Dear colleague,

The remanence limit of your randomly oriented rhombohedral BiFeO$_3$ film depends on which polarization reversals the clamping permits. I treat the film as a model with these premises. The film normal $\mathbf n$, seen from the crystal axes of the grains, is uniformly distributed over the sphere by volume. The local polarization has magnitude $P_s$ and lies along one of the eight $\langle111\rangle$ directions. A saturating field along $+\mathbf n$ selects the permitted direction closest to $\mathbf n$, and this direction survives when the field is removed. $P_r$ is the mean remanent polarization along $\mathbf n$.

Clamping means here that non-$180^\circ$ switching is blocked: each region keeps its polar line and can reverse its sign. A grain may contain several regions with different lines. The volume fractions $w_k$ of the four lines $\pm\mathbf u_k$ are fixed before poling and are statistically independent of $\mathbf n$.

\section*{A wrong attempt}

This attempt is wrong for the clamped film, and its answer must not be used there. It lets every grain choose among all eight variants:
\begin{equation}
\frac{P_r}{P_s}=\left\langle \max_{\mathbf p\in\langle111\rangle}\mathbf n\cdot\mathbf p\right\rangle
\qquad\mbox{(wrong for the clamped film)}.
\label{faulty}
\end{equation}
Here $\langle111\rangle$ under the maximum denotes the eight unit vectors $(\pm1,\pm1,\pm1)/\sqrt3$. The largest projection is obtained by matching the three signs to those of $\mathbf n$, so that
\begin{equation}
\max_{\mathbf p}\mathbf n\cdot\mathbf p
=\frac{|n_x|+|n_y|+|n_z|}{\sqrt3}.
\label{octant}
\end{equation}
Each Cartesian component of a uniformly distributed unit vector is uniform on $[-1,1]$, hence $\langle|n_x|\rangle=\int_0^1 c\,dc=1/2$, and likewise for $y$ and $z$. The attempt therefore ends with
\begin{equation}
\frac{P_r}{P_s}=\frac{\sqrt3}{2}=0.866
\qquad\mbox{(wrong for the clamped film)}.
\label{wrong}
\end{equation}

\section*{The symptom}

Follow the mean square projection $q=\langle(\mathbf n\cdot\mathbf p)^2\rangle$. Reversing $\mathbf p$ leaves its square unchanged, so $180^\circ$ switching conserves $q$. Before poling, the independence of $w_k$ and $\mathbf n$ gives
\begin{equation}
q=\sum_k\langle w_k\rangle\,\langle(\mathbf n\cdot\mathbf u_k)^2\rangle=\frac13,
\qquad \sum_k w_k=1 .
\label{qstart}
\end{equation}
The Cauchy--Schwarz inequality then bounds the remanence of the clamped film:
\begin{equation}
\frac{P_r}{P_s}=\langle\mathbf n\cdot\mathbf p\rangle\le\sqrt q=\frac1{\sqrt3}=0.577.
\label{bound}
\end{equation}
The answer in (\ref{wrong}) exceeds this bound.

The strain shows the same contradiction. Let $\varepsilon_0$ be the deviatoric spontaneous strain along the polar line. Apart from an isotropic part shared by all variants, the strain along the film normal is $\varepsilon_0[3(\mathbf n\cdot\mathbf p)^2-1]/2$. Its mean before poling is zero, by (\ref{qstart}). For the state selected in (\ref{faulty}), squaring (\ref{octant}) and using $\langle|n_xn_y|\rangle=2/(3\pi)$ gives
\begin{equation}
q_{\rm wrong}=\frac13\left(1+\frac4\pi\right)=0.758,
\qquad
\langle\varepsilon_{nn}\rangle_{\rm wrong}=\frac2\pi\,\varepsilon_0 .
\label{strain}
\end{equation}
Poling would have changed the mean spontaneous strain, although every polar line was supposed to stay fixed.

\section*{The faulty line}

The fault is the set under the maximum in (\ref{faulty}). It contains all eight crystallographic variants, while a clamped region can reach two: its present direction and the opposite one. The algebra after that line is correct for a different film, one in which every grain can reach all eight.

The amount of forbidden switching follows from symmetry. A given line $\pm\mathbf u_k$ is the closest one when $\mathbf n$ lies in either of two opposite octants, which cover $1/4$ of the sphere. Since $w_k$ is independent of $\mathbf n$, a fraction $1/4$ of the volume already has the closest line. The other $3/4$ would have to change its line, which is the blocked process.

\section*{The mended derivation}

For a region on line $k$, the permitted set is $\{+\mathbf u_k,-\mathbf u_k\}$. The field selects the sign with the positive projection, so its contribution is $|\mathbf n\cdot\mathbf u_k|$. Averaging over the film gives
\begin{equation}
\frac{P_r}{P_s}
=\left\langle\sum_k w_k|\mathbf n\cdot\mathbf u_k|\right\rangle
=\sum_k\langle w_k\rangle\,\langle|\mathbf n\cdot\mathbf u_k|\rangle .
\label{mended}
\end{equation}
The second equality uses the independence of $w_k$ and $\mathbf n$. For each fixed line, $\mathbf n\cdot\mathbf u_k$ is uniform on $[-1,1]$, and its mean magnitude is $1/2$. With $\sum_k w_k=1$,
\begin{equation}
\boxed{\frac{P_r}{P_s}=\frac12\qquad\mbox{($180^\circ$ switching alone).}}
\label{right}
\end{equation}
This satisfies the bound (\ref{bound}). The number of lines and the values of their mean fractions have dropped out, so the same limit holds for clamped $\langle100\rangle$ variants under the same premises.

The tilt $\theta$ of $\mathbf n$ from $[001]$ towards $[110]$ is varied in the figure, which shows the remanent polarization along $\mathbf n$ for the $\langle111\rangle$ variants, with equal fractions $w_k=1/4$ in the clamped case. The two curves meet at $[001]$, where all four lines are equally close to $\mathbf n$. They are furthest apart at $[111]$, where free choice of the variant gives the full $P_s$ and $180^\circ$ switching alone gives half of it.

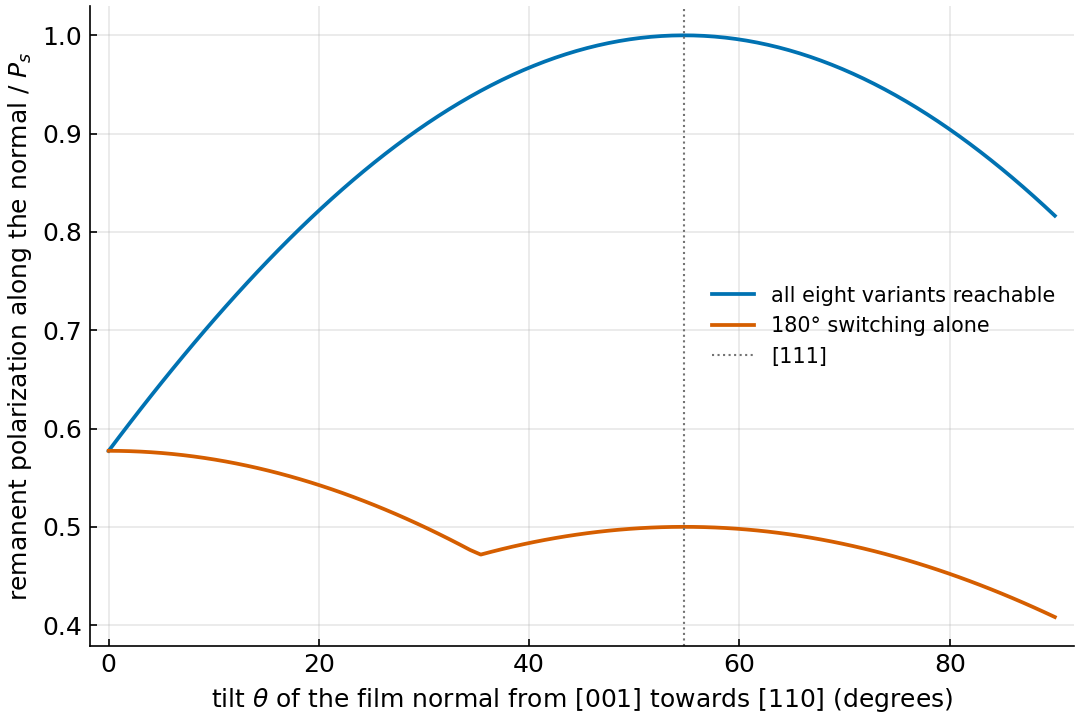

The multi-variant limits apply when every grain can reach every variant. For $\langle111\rangle$, that limit is $\sqrt3/2$, from (\ref{octant}). For the six $\langle100\rangle$ variants, the largest projection is $\max(|n_x|,|n_y|,|n_z|)$. Take the sixth of the sphere where $n_z$ is the largest, and set $a=n_x/n_z$ and $b=n_y/n_z$. The solid-angle element is $da\,db/(1+a^2+b^2)^{3/2}$ and $n_z=(1+a^2+b^2)^{-1/2}$, so
\begin{equation}
\left.\frac{P_r}{P_s}\right|_{100}
=\frac{6}{4\pi}\int_{-1}^{1}\!\int_{-1}^{1}
\frac{da\,db}{(1+a^2+b^2)^2}.
\label{square}
\end{equation}
In polar coordinates the square consists of eight equal triangles with $0\le\phi\le\pi/4$ and $0\le\rho\le1/\cos\phi$. The radial integral of $\rho/(1+\rho^2)^2$ is $1/[2(1+\cos^2\phi)]$. Substituting $t=\tan\phi$ then gives
\begin{equation}
\left.\frac{P_r}{P_s}\right|_{100}
=\frac{6}{\pi}\int_0^1\frac{dt}{2+t^2}
=\frac{3\sqrt2}{\pi}\arctan\frac1{\sqrt2}=0.831.
\label{cubic}
\end{equation}

The limits for your choice of premises are:
\begin{center}
\begin{tabular}{lc}
Permitted switching & $P_r/P_s$\\
\hline
One uniaxial line per grain & $1/2$\\
Six $\langle100\rangle$ variants, all reachable & $0.831$\\
Eight $\langle111\rangle$ variants, all reachable & $0.866$\\
Either family, $180^\circ$ switching alone & $1/2$
\end{tabular}
\end{center}

\section*{The size of the error in your film}

For the model film I use an assumed spontaneous polarization $P_s=0.9$ C/m$^2$. The resulting polarizations belong to this model and are not measured properties of BiFeO$_3$. The two calculations give
\begin{equation}
P_r^{\rm wrong}=0.779\ \mbox{C/m}^2,
\qquad
P_r^{\rm clamped}=0.450\ \mbox{C/m}^2 .
\end{equation}
The slip adds 0.329 C/m$^2$. Relative to the clamped limit, the wrong value is too large by a factor $\sqrt3$, or by 73.2\%; this relative error does not depend on the assumed $P_s$.

The error reverses direction if you infer $P_s$ from a remanence reading. For a saturated clamped film that meets the premises, $P_s=2P_r$. The multi-variant formula would return $2P_r/\sqrt3$, which is too small by 42.3\%.